Dear colleague,

Whether an exposed film can gel when its chains are both cut and linked is decided by two yields alone. Let $G_s$ be the number of moles of main-chain scissions, and $G_x$ the number of moles of crosslinks, per joule of absorbed energy. A gel can form at some dose if and only if

$$G_s<4G_x .$$

The initial chain lengths set the gel dose but leave this limit unchanged. Below is the derivation, followed by an illustration for poly(methyl α-chloroacrylate).

## Premises and conventions

The dose $D$ is absorbed energy per mass of polymer, and $M$ is the molar mass of a chain. One crosslink is one event that joins two points, so it has two ends. I assume the following.

1. The yields $G_s>0$ and $G_x>0$ do not depend on dose.
2. The initial chains are linear and so long that each may be treated as a continuous line of mass. Their weight distribution is $w(M)$, with $\int_0^\infty w\,dM=1$. The averages $M_{w0}=\langle M\rangle_w$ and $M_{n0}=1/\langle 1/M\rangle_w$ are finite and positive, where $\langle\cdot\rangle_w$ is the average over $w$.
3. Scissions fall on the chains as a Poisson process, uniformly in mass and independently of the crosslinks.
4. Each crosslink joins two points drawn independently and uniformly from the mass of the whole sample, and the sample is taken to be infinitely large.
5. No other reaction occurs, and no mass is lost.

No event influences where another one falls. The structure at dose $D$ therefore depends on the final sets of cuts and links, not on their order, and we may make all the cuts first and add the links afterwards.

## Step 1: the fragment around a random point

The density of scissions along a chain, per unit of molar mass, is

$$\lambda=G_sD .$$

A chain of molar mass $M$ thus receives $\lambda M$ scissions on average.

Choose a point uniformly on such a chain, with mass $s$ on its left and $M-s$ on its right. Going left, the fragment extends beyond a distance $t<s$ if no cut lies within $t$, which has probability $e^{-\lambda t}$. It cannot extend beyond $s$. The mean extent is the integral of this probability:

$$\int_0^s e^{-\lambda t}\,dt=\frac{1-e^{-\lambda s}}{\lambda}.$$

The right side gives the same expression with $M-s$ in place of $s$. Both sides have the same average over the position of the point, so the mean fragment mass is

$$m(M)=\frac{2}{M}\int_0^M\frac{1-e^{-\lambda s}}{\lambda}\,ds
=\frac{2}{\lambda}\,f(\lambda M),\qquad
f(y)=\frac{y-1+e^{-y}}{y}.$$

A point chosen uniformly from the mass of the sample lies on a chain distributed according to $w(M)$. The mean mass of the fragment around it, which is the weight-average molar mass after scission alone, is therefore

$$M_w(D)=\frac{2}{\lambda}\,\langle f(\lambda M)\rangle_w .$$

## Step 2: following the crosslinks

There are $G_xD$ moles of crosslinks per mass, hence $2G_xD$ moles of crosslink ends. On a fragment of molar mass $m$ the number of ends is Poisson distributed with mean $2G_xDm$.

Start at a random point of the sample and explore its fragment. Every crosslink end on it leads to a partner point, which is again uniform in mass. The fragment around the partner has the same distribution as the first one. Apart from the end by which we arrived, its ends are again Poisson distributed with mean $2G_xDm$, because fixing one point of a Poisson process leaves the rest of the process unchanged.

A partner falls on a chain already visited with a probability equal to the visited share of the sample mass. For any finite number of visited chains this share vanishes in an infinite sample. The exploration is therefore a branching process in which each fragment has, on average,

$$R(D)=2G_xD\,M_w(D)=\frac{4G_x}{G_s}\,\langle f(G_sDM)\rangle_w$$

successors. The last form follows from $\lambda=G_sD$.

A gel is present when the exploration has a positive probability of never ending. By the extinction theorem for branching processes this happens if and only if $R>1$. The theorem's exceptional case, exactly one successor every time, does not arise here, since a Poisson number is zero with positive probability. The gel dose $D_g$ is the dose at which $R=1$.

## Step 3: the limit for any initial distribution

The function $f$ can be written as

$$f(y)=\int_0^1\left(1-e^{-yt}\right)dt .$$

For $y>0$ the integrand lies between 0 and 1 and grows with $y$ at every $t>0$. Hence $0<f(y)<1$, and $f$ increases strictly. Averaging over $w$ preserves the upper bound, so at every dose

$$R(D)<\frac{4G_x}{G_s}.$$

If $G_s\ge 4G_x$, then $R<1$ at every dose and no gel forms. This includes the case of equality.

Now let $G_s<4G_x$, and define

$$r=\frac{G_s}{4G_x}<1,\qquad F(\lambda)=\langle f(\lambda M)\rangle_w .$$

The condition $R=1$ reads $F(\lambda)=r$. Three properties of $F$ show that it has exactly one solution.

- **It is continuous and strictly increasing.** The derivative $f'(y)=\int_0^1 t\,e^{-yt}dt$ is positive and at most $1/2$. Hence $F$ increases, and it changes by at most $M_{w0}|\Delta\lambda|/2$ when $\lambda$ changes by $\Delta\lambda$.
- **It starts from zero.** Since $1-e^{-yt}<yt$, we have $f(y)<y/2$ and $F(\lambda)<\lambda M_{w0}/2$.
- **It approaches one.** Since $1-f(y)=(1-e^{-y})/y<1/y$, we have $1-F(\lambda)<1/(\lambda M_{n0})$.

So $F$ passes through $r$ once, at $\lambda=G_sD_g$, and a gel is present at every larger dose. This proves the limit in both directions.

Setting $F=r$ in the last two bounds also encloses the gel dose:

$$\frac{1}{2G_xM_{w0}}<D_g<\frac{1}{G_sM_{n0}(1-r)} .$$

The factor 4 is a product of two factors of 2. One comes from the two ends of a crosslink, the other from the two directions in which a fragment extends from a point. If you count crosslinked units instead of crosslinks, your yield is $G_x'=2G_x$ and the same limit reads $G_s<2G_x'$.

## Step 4: the gel dose for two distributions

**Monodisperse chains.** If all chains have molar mass $M_0$, the average is just $f$ at one argument. With $x=G_sD_gM_0$, the mean number of scissions per initial chain at the gel dose, we get

$$\frac{x-1+e^{-x}}{x}=\frac{G_s}{4G_x}=r .$$

To solve it, put $a=1/(1-r)>1$. The equation becomes $x-a=-a\,e^{-x}$, and multiplication by $e^{x-a}$ gives

$$(x-a)\,e^{x-a}=-a\,e^{-a}.$$

This is the defining equation of the Lambert function $W$. Its lower branch returns $x-a=-a$, the root $x=0$ introduced when the equation was multiplied by $x$. The principal branch $W_0$ gives the gel point:

$$x=a+W_0\!\left(-a\,e^{-a}\right),\qquad D_g=\frac{x}{G_sM_0}.$$

**Most probable distribution.** Here $w(M)=(M/M_{n0}^2)\,e^{-M/M_{n0}}$, for which $M_{w0}=2M_{n0}$. With $z=\lambda M_{n0}$ and $u=M/M_{n0}$,

$$1-F=\int_0^\infty u\,e^{-u}\,\frac{1-e^{-zu}}{zu}\,du
=\frac1z\left(1-\frac1{1+z}\right)=\frac{1}{1+z}.$$

The condition $F=r$ gives $z=r/(1-r)$, and therefore

$$D_g=\frac{1}{M_{n0}\,(4G_x-G_s)} .$$

This dose diverges as $G_s$ rises to $4G_x$. The monodisperse dose does so too, since $f(x)=r\to1$ requires $x\to\infty$. The two distributions have different gel doses and the same limit.

## Illustration: poly(methyl α-chloroacrylate) near the tone boundary

By tone boundary I mean $G_s=4G_x$, the line between a film that can gel and one that cannot. Treat the resist as a model system that obeys the five premises. I assume a scission yield of 1.8 × 10⁻⁷ mol/J, a crosslink yield of 5.0 × 10⁻⁸ mol/J, and monodisperse chains of 200 kg/mol. The doses below belong to this model; they are not measured properties of the polymer.

The yields give $r$ = 0.90, so a gel can form. The gel-point equation gives $x$ = 10.0, and the gel dose is

$D_g$ = 278 J/g.

At this dose an initial chain has received on average 10.0 scissions, and there are 2.78 crosslinks per initial chain. The fragments left by scission alone have a weight-average molar mass of 36.0 kg/mol. Multiplied by the density of crosslink ends, this gives $R=1$, as it must.

The treatment of chains as continuous lines can be checked with the molar mass of the repeat unit C₄H₅ClO₂, 0.1205 kg/mol. There are 0.00602 scissions and 0.00335 crosslink ends per repeat unit, both below one in a hundred.

Three changes to the model show what each quantity does.

| Change | Result |
|---|---|
| No scission, so that $R=2G_xDM_0$ | gel dose 50 J/g |
| Most probable distribution with the same $M_{w0}$ | gel dose 500 J/g |
| Scission yield raised to an assumed 2.1 × 10⁻⁷ mol/J | $R$ stays below 0.952; no gel at any dose |

Scission thus multiplies the gel dose of the monodisperse film by 5.56. Changing the distribution moves the gel dose again but leaves the film able to gel. The higher scission yield takes the film across the boundary, and then neither longer initial chains nor a larger dose can produce a gel.

Which ratios of scission to crosslink yield allow a gel at a given dose, and how much do the initial chains matter? The plot shows the gel boundary $R=1$ for the two distributions, with $G_x$ = 5.0 × 10⁻⁸ mol/J and $M_{w0}$ = 200 kg/mol held fixed; a gel is present below each curve. The curves cross the line of the assumed yields at different doses, but both approach the same limit $G_s=4G_x$ from below.

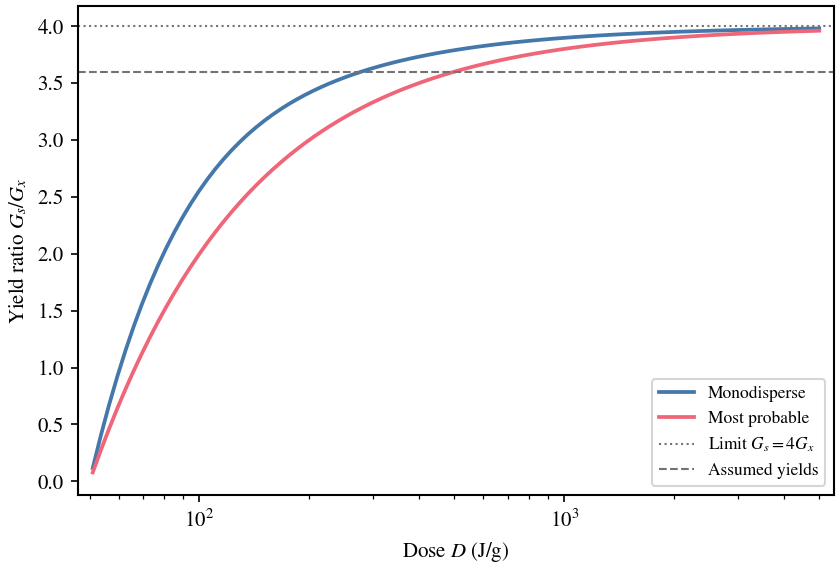

